A quantised quadrupole insulator: bulk quadrupole, edge polarisation and corner charge

MODEL AND CONVENTIONS

Take a model sheet on a square lattice of cell length a, with four orbitals per cell and two electrons per cell. An orbital is labelled by a sublattice, A or B, along x and another along y. Along each axis the hopping is γ inside a cell and λ between B of one cell and A of the next, with λ > 0 and |γ| < λ. Equal γ and λ on both axes put the sheet on the C4-symmetric line. The worked case has γ/λ = 0.5.

Wave numbers are in units of 1/a, and σx, σy, σz are Pauli matrices with σz = +1 on A and −1 on B. One axis alone gives the chain

h(k) = (γ + λ cos k) σx + λ sin k σy,

whose upper right element is f(k) = γ + λe^(−ik) = |f|e^(−iφ). The sheet is

H = h(kx)⊗1 + σz⊗h(ky).

The factor σz reverses the sign of every second column of y-bonds, so the four hoppings around each square have a negative product: a flux of π. The two terms of H anticommute, hence

H² = |f(kx)|² + |f(ky)|².

Since |f| ≥ λ − |γ|, the gap at half filling is 2√2(λ − |γ|), here 1.41 λ.

The mirrors are Mx = σx⊗σz and My = 1⊗σx. They reverse kx and ky respectively, and MxMy = −MyMx.

Each electron has charge −e, and an ion of charge +2e sits at each cell centre. Positions are read from the cell index. Polarisations and corner charges are defined modulo e, so +e/2 and −e/2 are the same value. An edge polarisation is a dipole moment per edge length and counts as positive when it points towards the top right corner.

ROUTE 1: WILSON LOOPS AND NESTED WILSON LOOPS

Step 1. Split the occupied states. Fix ky. The matrix h(ky) has eigenvalues sε, with s = ±1 and ε = |f(ky)|, and eigenvectors

v_s = (e^(−iφ(ky)), s)/√2.

These do not depend on kx. In sector s the sheet is therefore the two-level chain h(kx) + sεσz, with one occupied state u_s. A Wilson loop is the ordered product of overlaps of occupied states around a closed line in k. Along kx it never mixes the sectors, because v₊ and v₋ are orthogonal.

Step 2. Find the Wannier bands. Write m = sε, E = √(|f(kx)|² + m²) and cos θ = m/E. The occupied state is

u = (sin(θ/2) e^(−iφ), −cos(θ/2)).

Its Berry connection is i⟨u|∂u⟩ = ½(1 − cos θ)φ′, where

φ′ = (λ² + γλ cos kx)/|f(kx)|².

For |γ| < λ this is positive, and φ grows by 2π around the loop. Dividing the Berry phase by 2π gives the Wannier centre in units of a:

ν(m) = 1/2 − (m/4π) ∮ φ′/E dkx.

For m > 0 we have 0 < m/E < 1, so the subtracted term lies between 0 and 1/2. Thus 0 < ν(ε) < 1/2. The formula also gives ν(−ε) = 1 − ν(ε), which is −ν(ε) modulo 1. The two Wannier bands never meet, either at 0 or at 1/2. In the worked case ν(ε) is 0.0769 at ky = 0 and 0.247 at ky = π.

The plot below shows both Wannier bands across the Brillouin zone for γ/λ = 0.5. One stays between 0 and 1/2 and the other between 1/2 and 1. They come closest to each other across ν = 1/2 at ky = ±π, and across ν = 0, which is the same centre as ν = 1, at ky = 0.

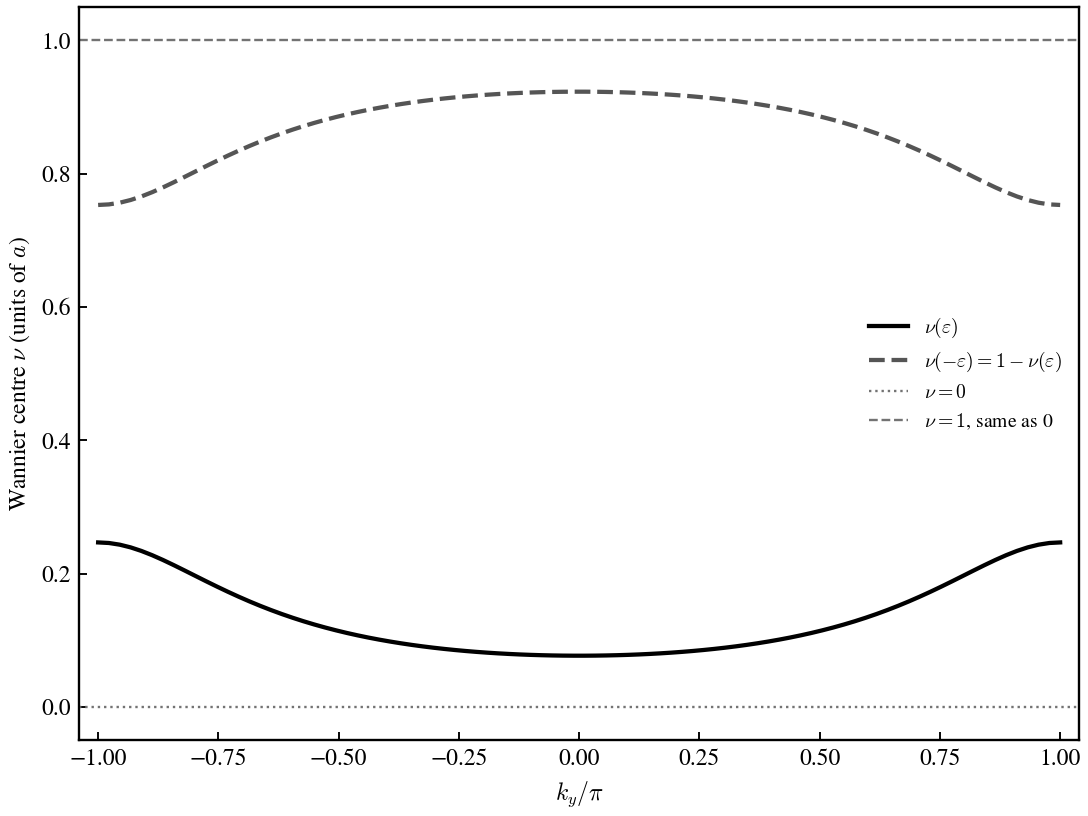

The mirrors show the same structure. Mx contains σz acting on the y factor, which exchanges v₊ and v₋. It therefore maps one Wannier band onto the other with the centre reversed.

Step 3. Nest the loop. Follow one Wannier band, w_s = u_s⊗v_s, along ky at fixed kx. In u_s, only the real angle θ depends on ky, so u_s adds nothing to the Berry connection. The factor v_s adds ½φ′(ky). The nested phase is

½ ∮ φ′(ky) dky = π,

so each Wannier band has polarisation p_y^ν = 1/2 in units of e.

For the other order of loops, reverse the sign of the orbital that is B on both axes. This turns H into h(kx)⊗σz + 1⊗h(ky), which has the roles of x and y exchanged. Hence p_x^ν = 1/2 too. With the nested-loop convention for the quadrupole,

q_xy = 2e p_x^ν p_y^ν = e/2 modulo e.

Step 4. Find the edge polarisation. Cut the sheet along a top edge parallel to x. Then h(ky) becomes an open-chain matrix H_y, and H² = |f(kx)|² + H_y² ≥ (λ − |γ|)². The edge stays gapped for all |γ| < λ. Mx preserves the edge and reverses p_x, so 2p_x = 0 modulo e. A value restricted to 0 or e/2 cannot change while the gap stays open, and it may be evaluated at γ = 0.

There, H_y consists of separate pairs with eigenvalues ±λ, plus one unpaired B orbital in the top row. The two members of a pair have equal densities on each row and opposite centres, so they cancel. The unpaired orbital has m = 0 and centre ν = 1/2. Therefore p_x(edge) = e/2 modulo e. Exchanging the axes gives p_y(edge) = e/2 on the right edge.

Step 5. Combine them at the corner. Let the sample fill x < 0, y < 0. A quadrupole density q_xy has energy ∫ q_xy ∂x∂yΦ dx dy in a potential Φ. For uniform q_xy this integral equals q_xy[Φ(0,0)] when Φ vanishes far from the corner, along the edges as well as inside the sample, so the corner carries charge q_xy. Integrating over y alone leaves ∫ q_xy ∂xΦ dx on the top edge, which is the energy of a dipole line p_x = q_xy. The right edge likewise has p_y = q_xy.

Any further edge polarisation, p_x − q_xy or p_y − q_xy, ends at the corner and leaves its own charge there. The sum is

Q_c = q_xy + (p_x − q_xy) + (p_y − q_xy) = p_x(edge) + p_y(edge) − q_xy modulo e.

Inserting the three values gives Q_c = e/2 + e/2 − e/2 = e/2 modulo e.

ROUTE 2: COUNTING CHARGE IN AN OPEN SAMPLE

Step 1. Find the corner states. Take L × L cells with open edges. Now

H = H_x⊗1 + S⊗H_y,

where H_x and H_y are open chains and S is +1 on A and −1 on B. Again H² = H_x² + H_y², so a zero-energy state must have zero energy in both chains.

At a right end, the zero-energy condition on an A site is γb_n + λb_(n+1) = 0, where n counts cells inwards from the end. Thus b_n ∝ (−γ/λ)^n on B sites. A left end has the same state on A sites. In a finite chain this state misses the zero-energy condition by λ(|γ|/λ)^L relative to its end amplitude, which vanishes exponentially with L. There is one state per chain end, and hence one per corner of the sheet:

ψ ∝ (−γ/λ)^(n_x + n_y).

Its amplitude decays along each axis over

ξ = a/ln(λ/|γ|) = a/ln 2 = 1.44 a

in the worked case. The corner cell holds a fraction [1 − (γ/λ)²]² = 0.562 of the state.

Step 2. Fill the levels. The operator C = S⊗S is diagonal in the orbitals, with entries c = ±1, and it anticommutes with H. Add a small on-site energy δC with δ > 0 to decide which corner states are filled. Then (H + δC)² = H² + δ², and with the Fermi level at zero the projector on the filled states is

P = ½[1 − (H + δC)(H² + δ²)^(−1/2)].

The part containing H anticommutes with the diagonal matrix C, so its diagonal elements vanish. The occupation of orbital r is

n_r = ½{1 − δc_r [(H² + δ²)^(−1/2)]_rr}.

Let L grow with δ ∝ L^(−3). The splitting of the corner states falls exponentially and becomes small compared with δ. Their weight δ/√(E² + δ²) tends to 1, while that of every gapped state tends to 0. With ionic charge e/2 per orbital, the net charge is

ρ_r = e(½ − n_r) → ½e c_r |ψ(r)|².

Summed over a corner, |ψ|² gives 1. The top right state lies on B for both axes, so c = +1 and Q_c = +e/2. Around the sample the corner charges alternate: +e/2, −e/2, +e/2, −e/2. Reversing δ reverses them all, which leaves each unchanged modulo e.

Step 3. Take the moments. Measure x and y from the sample centre. The mean distance of a corner charge from the outermost cell is d = (γ/λ)²/[1 − (γ/λ)²] cells along each axis, here 0.333. The four corners give

(1/L²a²) Σ xyρ = (e/2)[1 − (1 + 2d)/L]² → e/2.

The gapped states contribute at most a term of order eδL²/(λ − |γ|), which vanishes for δ ∝ L^(−3). Hence q_xy = e/2.

The top half of the sample holds −e/2 on the left and +e/2 on the right. Its x-moment divided by the edge length La tends to p_x(edge) = e/2. The right half gives p_y(edge) = e/2 in the same way. These moments satisfy Q_c = p_x(edge) + p_y(edge) − q_xy, since e/2 = e/2 + e/2 − e/2.

WHAT EACH ROUTE ASSUMES

Both routes assume independent electrons at half filling, the factorised π-flux Hamiltonian and |γ| < λ.

Route 1 assumes a periodic bulk, the nested-loop convention for q_xy, and edges that keep their mirror symmetry. Its corner step also assumes that the sample can be described by a uniform quadrupole density plus edge dipole lines. It does not use the corner wavefunctions.

Route 2 assumes a large open sample, the operator C that anticommutes with H, and a vanishing on-site energy that selects the filled corners. It defines q_xy and the edge polarisations as moments of the charge. It does not use Berry phases or Wannier bands.